## Hole Landau levels in a strained Ge/SiGe well: why is one level of the fan a straight line?

**Question.** I have a compressively strained Ge quantum well grown along [001], with a magnetic field along the growth axis. In the four-band Luttinger model the heavy and light holes mix, so I expect every Landau level to bend with field. I have read that in the axial approximation the problem splits into small sets of equations in $z$, and that one level stays a pure heavy hole, linear in $B$. How does this follow, and what does warping do to it?

---

**Answer.** The axial Hamiltonian conserves the sum of the Landau index and $J_z$. The smallest value of this sum belongs to a single spinor component, which therefore has nothing to mix with.

### Premises and conventions

- Energies are hole energies, i.e. minus the valence-electron energies. States carry the valence-electron label $J_z=\tfrac32,\tfrac12,-\tfrac12,-\tfrac32$, in this order, and the split-off band is left out.
- The electron charge is $-e$ with $e>0$, so $\mathbf k=-i\nabla+e\mathbf A/\hbar$. The field is $\mathbf B=B\hat z$ with $B>0$.
- $\gamma_1,\gamma_2,\gamma_3,\kappa$ are constant wherever the envelopes are nonzero, and Luttinger's cubic Zeeman parameter $q$ is zero.
- Confinement and biaxial strain enter as band edges $V_h(z)$ for $J_z=\pm\tfrac32$ and $V_l(z)$ for $J_z=\pm\tfrac12$, both independent of $B$.

With $\{A,C\}=(AC+CA)/2$, the Luttinger Hamiltonian without band edges is

$$H_L=\frac{\hbar^2}{2m_0}\Big[(\gamma_1+\tfrac52\gamma_2)k^2-2\gamma_2\sum_i k_i^2J_i^2-4\gamma_3\big(\{k_x,k_y\}\{J_x,J_y\}+\text{c.p.}\big)\Big]+\frac{\hbar eB}{m_0}\kappa J_z ,$$

where c.p. means the two cyclic permutations.

### Step 1: separate the axial part from the warping

Let $k_\pm=k_x\pm ik_y$, $J_\pm=J_x\pm iJ_y$ and $k_\parallel^2=k_x^2+k_y^2$. Then

$$k_x^2-k_y^2=\tfrac12(k_+^2+k_-^2),\qquad 2\{k_x,k_y\}=\tfrac1{2i}(k_+^2-k_-^2),$$

and the same holds for $J$. The in-plane anisotropic terms become

$$-\frac{\gamma_2}{4}(k_+^2+k_-^2)(J_+^2+J_-^2)+\frac{\gamma_3}{4}(k_+^2-k_-^2)(J_+^2-J_-^2).$$

Collecting products, and using $J_x^2+J_y^2=\tfrac{15}{4}-J_z^2$ in the remaining terms, turns the square bracket of $H_L$ into

$$\begin{aligned}
&k_\parallel^2\big[\gamma_1+\gamma_2(J_z^2-\tfrac54)\big]+k_z^2\big[\gamma_1-2\gamma_2(J_z^2-\tfrac54)\big]\\
&-2\gamma_3k_z\big(k_+\{J_-,J_z\}+k_-\{J_+,J_z\}\big)-\frac{\gamma_2+\gamma_3}{4}\big(k_+^2J_-^2+k_-^2J_+^2\big)\\
&+\frac{\gamma_3-\gamma_2}{4}\big(k_+^2J_+^2+k_-^2J_-^2\big).
\end{aligned}$$

The last line is the warping. The axial approximation drops it and keeps the rest.

### Step 2: Landau operators

With $l=\sqrt{\hbar/eB}$, the definition of $\mathbf k$ gives $[k_x,k_y]=-i/l^2$, hence $[k_-,k_+]=2/l^2$. So

$$a=\frac{l}{\sqrt2}k_-,\qquad a^\dagger=\frac{l}{\sqrt2}k_+,\qquad [a,a^\dagger]=1,\qquad k_\parallel^2=\frac{2a^\dagger a+1}{l^2}.$$

Let $\phi_N$ be the oscillator states, with $a\phi_N=\sqrt N\,\phi_{N-1}$ and $N\ge0$. The energy unit is $\beta=\hbar eB/m_0=\hbar^2/(m_0l^2)$.

### Step 3: the conserved number

Define $F=a^\dagger a+J_z$. Each axial coupling pairs $a^\dagger$ with $J_-$, or $a$ with $J_+$, in equal powers. It therefore changes $a^\dagger a$ and $J_z$ by opposite amounts. The other axial terms and the band edges are diagonal in both, so $F$ commutes with the axial Hamiltonian.

Write the eigenvalue of $F$ as $n+\tfrac12$. The component with a given $J_z$ then has $N=n+\tfrac12-J_z$, so the spinor is

$$\Psi_n=\big(f_1(z)\phi_{n-1},\;f_2(z)\phi_n,\;f_3(z)\phi_{n+1},\;f_4(z)\phi_{n+2}\big).$$

Components with a negative oscillator index are absent. Thus $n\ge-2$, and there are one, two and three components for $n=-2,-1,0$, and four for $n\ge1$.

### Step 4: the coupled equations

The nonzero matrix elements needed are

$$\langle\tfrac32|J_+^2|{-\tfrac12}\rangle=\langle\tfrac12|J_+^2|{-\tfrac32}\rangle=2\sqrt3,$$

$$\langle\tfrac32|\{J_+,J_z\}|\tfrac12\rangle=\sqrt3,\qquad\langle-\tfrac12|\{J_+,J_z\}|{-\tfrac32}\rangle=-\sqrt3 .$$

Define $p=\sqrt6\,\gamma_3\beta l$, $r=\tfrac{\sqrt3}{2}(\gamma_2+\gamma_3)\beta$, and

$$h_h=\frac{\hbar^2}{2m_0}(\gamma_1-2\gamma_2)k_z^2+V_h,\qquad h_l=\frac{\hbar^2}{2m_0}(\gamma_1+2\gamma_2)k_z^2+V_l,\qquad k_z=-i\frac{d}{dz}.$$

Acting on $\Psi_n$ and comparing the coefficients of the oscillator states gives

$$\begin{aligned}
Ef_1&=\big[h_h+\beta\big((\gamma_1+\gamma_2)(n-\tfrac12)+\tfrac32\kappa\big)\big]f_1-p\sqrt n\,k_zf_2-r\sqrt{n(n+1)}\,f_3,\\
Ef_2&=\big[h_l+\beta\big((\gamma_1-\gamma_2)(n+\tfrac12)+\tfrac12\kappa\big)\big]f_2-p\sqrt n\,k_zf_1-r\sqrt{(n+1)(n+2)}\,f_4,\\
Ef_3&=\big[h_l+\beta\big((\gamma_1-\gamma_2)(n+\tfrac32)-\tfrac12\kappa\big)\big]f_3-r\sqrt{n(n+1)}\,f_1+p\sqrt{n+2}\,k_zf_4,\\
Ef_4&=\big[h_h+\beta\big((\gamma_1+\gamma_2)(n+\tfrac52)-\tfrac32\kappa\big)\big]f_4-r\sqrt{(n+1)(n+2)}\,f_2+p\sqrt{n+2}\,k_zf_3.
\end{aligned}$$

For $n<1$, keep the equations of the components that are present and set the absent ones to zero.

### Step 5: the straight line

For $n=-2$ the single component is $f_4\phi_0$, with $J_z=-\tfrac32$. Its equation is

$$\Big[h_h+\beta\Big(\frac{\gamma_1+\gamma_2}{2}-\frac{3\kappa}{2}\Big)\Big]f_4=Ef_4 .$$

The operator $h_h$ does not contain $B$. Its eigenvalues are the heavy-hole subband edges $E_{\mathrm{HH}m}$ at zero field, and the added term is independent of $z$. Therefore

$$\boxed{E_{-2,m}(B)=E_{\mathrm{HH}m}+\frac{\hbar eB}{m_0}\left[\frac{\gamma_1+\gamma_2}{2}-\frac{3\kappa}{2}\right]}$$

This holds for any shape of $V_h(z)$, under the premises above. If the band parameters varied with $z$, the bracket would act as a $B$-dependent potential, and the separation used here would no longer apply.

### Step 6: what warping does

In Landau operators the dropped term is

$$H_w=\frac{\gamma_3-\gamma_2}{4}\,\beta\,\big(a^{\dagger2}J_+^2+a^2J_-^2\big).$$

Its first product raises both $a^\dagger a$ and $J_z$ by 2, so it raises $F$ by 4; the second lowers $F$ by 4. Hence warping couples $n$ to $n\pm4$. In particular, it connects $\phi_0$ in the fourth component ($n=-2$) to $\phi_2$ in the second component ($n=2$), with the in-plane matrix element $\tfrac{\sqrt6}{2}(\gamma_3-\gamma_2)\beta$. For $\gamma_2\neq\gamma_3$ the $n=-2$ state is then no longer a pure heavy hole.

### Numerical illustration: a strained Ge well

Take a model well with assumed parameters $\gamma_1=$ 13, $\gamma_2=$ 4, $\gamma_3=$ 5.5, $\kappa=$ 3.5, and an assumed width $w=$ 15 nm. The SiGe barriers are modelled as hard walls, so all envelopes vanish at $z=0$ and $z=w$.

**Strain.** Up to a common shift, the strain term in hole energy is $b\sum_i(J_i^2-\tfrac54)\varepsilon_{ii}$ with $b<0$. For $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon_\parallel$ and $\varepsilon_{zz}=\varepsilon_\perp$ it equals $b(\varepsilon_\perp-\varepsilon_\parallel)(J_z^2-\tfrac54)$. Zero normal stress requires $C_{11}\varepsilon_\perp+2C_{12}\varepsilon_\parallel=0$. Under compression, $\varepsilon_\parallel<0$, the light-hole edge therefore lies above the heavy-hole edge by

$$\Delta=2|b||\varepsilon_\parallel|\left(1+\frac{2C_{12}}{C_{11}}\right).$$

The compiled values for Ge are $C_{11}=$ 129 GPa and $C_{12}=$ 48 GPa (Råsander 2015). With an assumed $|b|=$ 2.5 eV and an assumed compression $|\varepsilon_\parallel|=$ 0.6 %, this gives $\Delta=$ 52.3 meV.

**The line.** Setting $V_h=0$ and $V_l=\Delta$ in the well, the first heavy-hole edge is

$$E_{\mathrm{HH}1}=\frac{\hbar^2\pi^2(\gamma_1-2\gamma_2)}{2m_0w^2},$$

which is 8.36 meV. The boxed formula gives a slope of 0.376 meV/T, so the $n=-2$ level lies at 10.6 meV for $B=$ 6 T.

**Two other levels.** For $n=0$ and $n=1$, expand each envelope in the first twelve functions $\sqrt{2/w}\,\sin(s\pi z/w)$. In this basis $k_z^2$ is diagonal with entries $(s\pi/w)^2$, while

$$\langle s|k_z|s'\rangle=-\frac{4i}{w}\,\frac{ss'}{s^2-s'^2}\quad(s+s'\text{ odd}),$$

and zero otherwise. Diagonalising the equations of Step 4 gives the lowest level $E$ of each set. The table lists $(E-E_{\mathrm{HH}1})/B$ in meV/T:

| $n$ | $B=$ 3 T | $B=$ 6 T |
|---|---|---|
| $-2$ | 0.376 | 0.376 |
| $0$ | 3.59 | 3.42 |
| $1$ | 1.22 | 1.15 |

Using sixteen sine functions changes the entries for $n=0$ and $n=1$ by less than 0.2 %. Those entries fall between the two fields, so these levels bend, while the $n=-2$ entry stays fixed: in this model it is the straight line of the fan.

Which of the three levels stays straight as the field is varied continuously? The plot shows $(E-E_{\mathrm{HH}1})/B$ against $B$ for the same well, with the width fixed at 15 nm and the compression at 0.6 %, so a level that is linear in $B$ and starts from $E_{\mathrm{HH}1}$ appears as a horizontal line. Only $n=-2$ does so, while the curves for $n=0$ and $n=1$ fall with field.

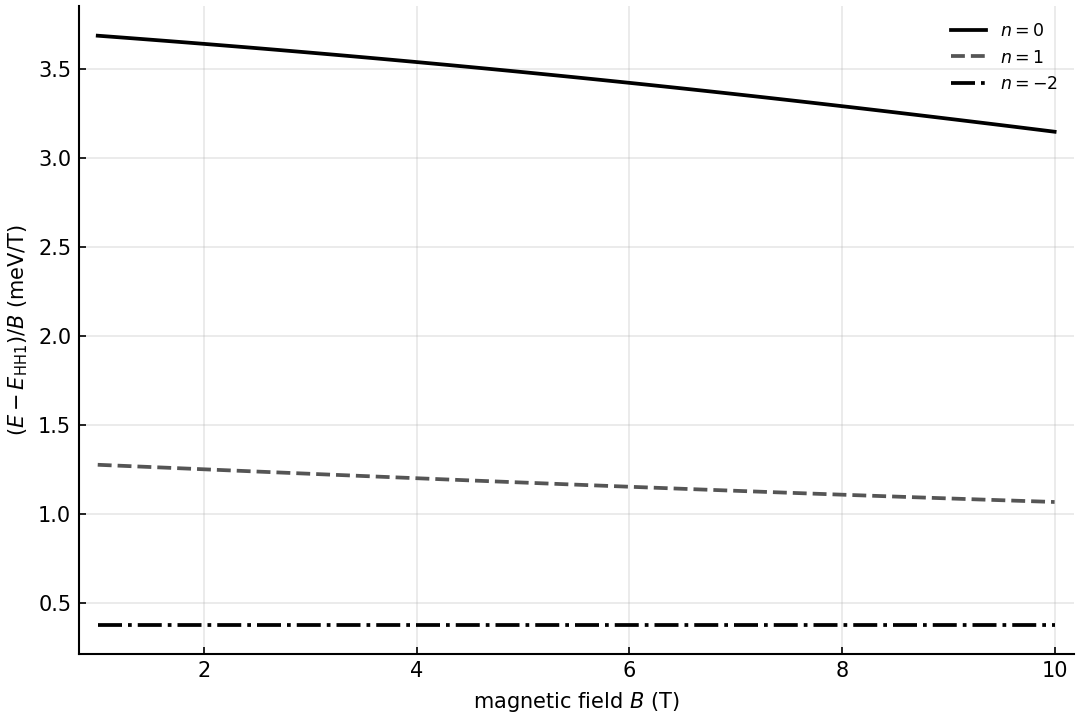

